Lateral-spreading gate-drain breakdown and the charge-power trade-off in a MESFET

STATEMENT

A MESFET channel of thickness a has N ionised donors per volume, hence the sheet charge σ = q N a. If the laterally depleted charge ends on an effective gate length Leff, and avalanche starts at the gate field Ea, the gate-drain breakdown voltage is

V_B = ε Leff Ea² / (2 q N a).

With the maximum current per gate width Imax/w = q N a vs, the class A output power per gate width is

P/w = ε vs Leff Ea² / 16.

The sheet density N a cancels: more channel charge raises the current and lowers the voltage by the same factor.

PREMISES AND CONVENTIONS

Fields and voltages are magnitudes. ε is the absolute permittivity, taken as isotropic. V is the full potential drop from the gate to the drain-side end of the depleted stretch, built-in potential included.

1. The depleted stretch extends a length x from the gate towards the drain. It holds the charge σ x per gate width and no mobile or surface charge.
2. Its field lines run to the gate in a tube of constant height Leff, with the field uniform over the height.
3. Ea, vs and Leff do not depend on N a.
4. At maximum current the whole channel is open, with N electrons per volume moving at the saturated velocity vs.
5. The drain current swings sinusoidally between 0 and Imax, and the drain voltage in antiphase between 0 and V_B. Knee voltage, pinch-off voltage and built-in potential are thus left out of the voltage budget.
6. The gate-drain spacing L is at least the depleted length x_B at breakdown.

SMALLEST MODEL: ONE CHARGED SHEET

Replace the depleted stretch by a single sheet that carries its whole charge σ x per gate width and stands at its midpoint, a distance x/2 from the gate. Gauss's law gives the field between gate and sheet:

E = σ x / (ε Leff).

Beyond the sheet the field is zero. The potential drop is therefore

V = E x/2 = σ x² / (2 ε Leff).

Avalanche starts at E = Ea, which fixes

x_B = ε Leff Ea / σ,
V_B = Ea x_B / 2 = ε Leff Ea² / (2σ).

This is the stated breakdown voltage.

COMPARISON WITH THE CONTINUOUS CHARGE

For charge spread evenly over the stretch, the field at distance s from the gate comes from the charge farther out:

E(s) = σ (x − s) / (ε Leff).

Its value at the gate is again σ x/(ε Leff), and its integral from 0 to x is again σ x²/(2 ε Leff). The one-sheet model has a different field profile but the same gate field and the same voltage, hence the same V_B.

The agreement holds for any number n of equal cells with a sheet at each midpoint. A sheet of charge σ x/n at s_j = (j − 1/2) x/n adds σ x s_j/(n ε Leff) to the voltage. Since the sum of (j − 1/2) from j = 1 to n is n²/2, the total is σ x²/(2 ε Leff) for every n.

POWER FROM THREE PHASES

Let the current and voltage be

i = (Imax/2)(1 + cos θ), v = (V_B/2)(1 − cos θ).

With the drain fed through a lossless choke that blocks the alternating current, and the load ac-coupled without loss, the supply delivers the mean current at the mean voltage, Imax V_B/4. The output power is this minus the mean of i v, which is dissipated in the transistor. Sample the cycle at θ = 0, 2π/3 and 4π/3:

θ = 0: i = Imax, v = 0
θ = 2π/3: i = Imax/4, v = 3V_B/4
θ = 4π/3: i = Imax/4, v = 3V_B/4

The mean of i v is (0 + 3/16 + 3/16) Imax V_B/3 = Imax V_B/8, so

P = Imax V_B/4 − Imax V_B/8 = Imax V_B/8.

The full cycle gives the same value, because i v = (Imax V_B/4) sin²θ and the mean of sin²θ is 1/2. Inserting Imax/w = σ vs and V_B gives

P/w = (σ vs/8) · ε Leff Ea²/(2σ) = ε vs Leff Ea²/16.

The load resistance times gate width is V_B w/Imax = ε Leff Ea²/(2σ² vs). Doubling N a thus divides it by four at unchanged power.

NUMBERS

Take a model of a 4H-SiC MESFET with N a = 10¹³ cm⁻². Its assumed parameters are a relative permittivity of 10, Leff = 500 nm, Ea = 3 × 10⁶ V/cm, vs = 2 × 10⁷ cm/s and L = 2000 nm. The results below belong to this model.

The depleted length at breakdown is x_B = 829 nm, which is less than L. The single sheet carries 1.33 × 10⁻⁸ C per metre of gate width and stands 414 nm from the gate. It gives V_B = 124 V; numerical integration of the continuous field gives 124 V.

The maximum current is 3.20 A/mm, the output power 49.8 W/mm and the load resistance times gate width 38.8 Ω mm.

Half and twice the sheet density give:

N a = 5.00 × 10¹² cm⁻²: V_B = 249 V, Imax/w = 1.60 A/mm, P/w = 49.8 W/mm
N a = 2.00 × 10¹³ cm⁻²: V_B = 62.2 V, Imax/w = 6.41 A/mm, P/w = 49.8 W/mm

WHERE THE CANCELLATION ENDS

Drop premise 6 and let L be shorter than x_B. The depleted stretch then reaches the drain contact before avalanche, and the remaining field lines start from positive charge at the contact edge. At breakdown the field is Ea − σ s/(ε Leff), and the voltage becomes

V_L = Ea L − σ L²/(2 ε Leff).

With u = L/x_B = σ L/(ε Leff Ea), this is V_L = u(2 − u) V_B, where V_B is the earlier formula at the same σ. If the voltage now swings between 0 and V_L, the power is

P/w = u(2 − u) ε vs Leff Ea²/16, for u ≤ 1.

Since 1 − u(2 − u) = (1 − u)², the power lies below the plateau for u < 1 and joins it at u = 1. At fixed L, u is proportional to N a, so the plateau begins at

N a = ε Leff Ea/(q L),

which is 4.14 × 10¹² cm⁻² in the model. At N a = 2.50 × 10¹² cm⁻², below this limit, u = 0.603, the breakdown voltage is 419 V and the power is 42.0 W/mm.

N a is varied in the figure, which shows P/w for L = 2000 nm and L = 1000 nm, with ε, Leff, Ea and vs held at the model's values and V_B or V_L taken as the full voltage swing. Each curve rises with N a and joins the common plateau of 49.8 W/mm where L = x_B. Halving L doubles the sheet density at which the plateau begins.

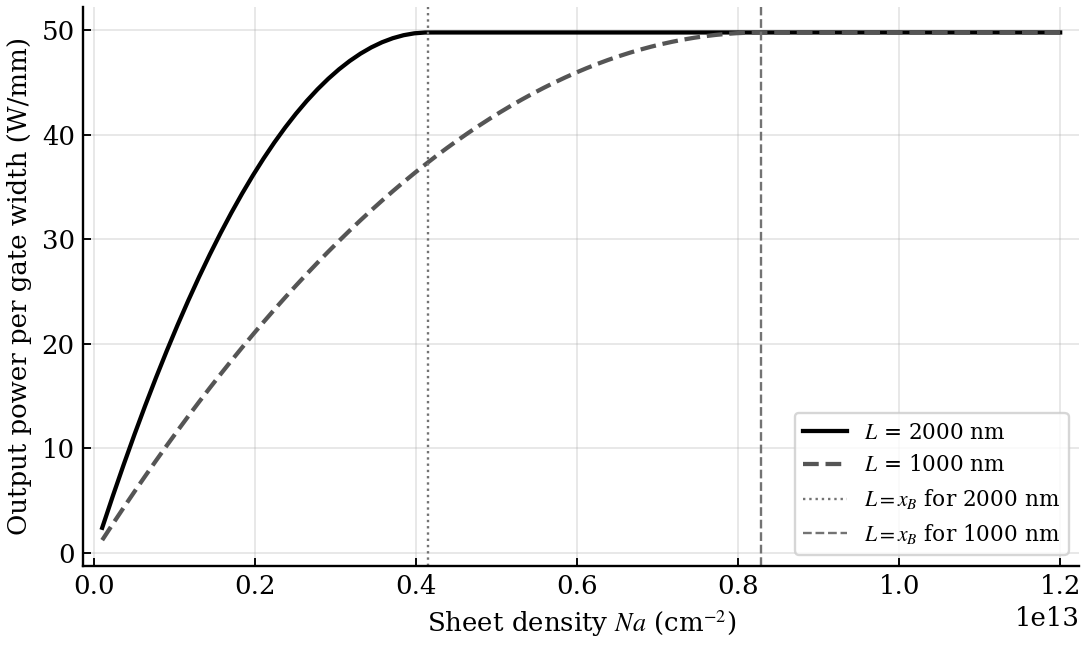

The voltage budget of premise 5 matters as well. If knee voltage, pinch-off voltage and built-in potential together shorten the swing by V₀, premise 6 again holding, the power becomes

P/w = σ vs (V_B − V₀)/8 = ε vs Leff Ea²/16 − q N a vs V₀/8.

At fixed V₀ > 0 it falls linearly with N a. The independence of N a therefore rests on V₀ = 0 and L ≥ x_B, together with the other premises.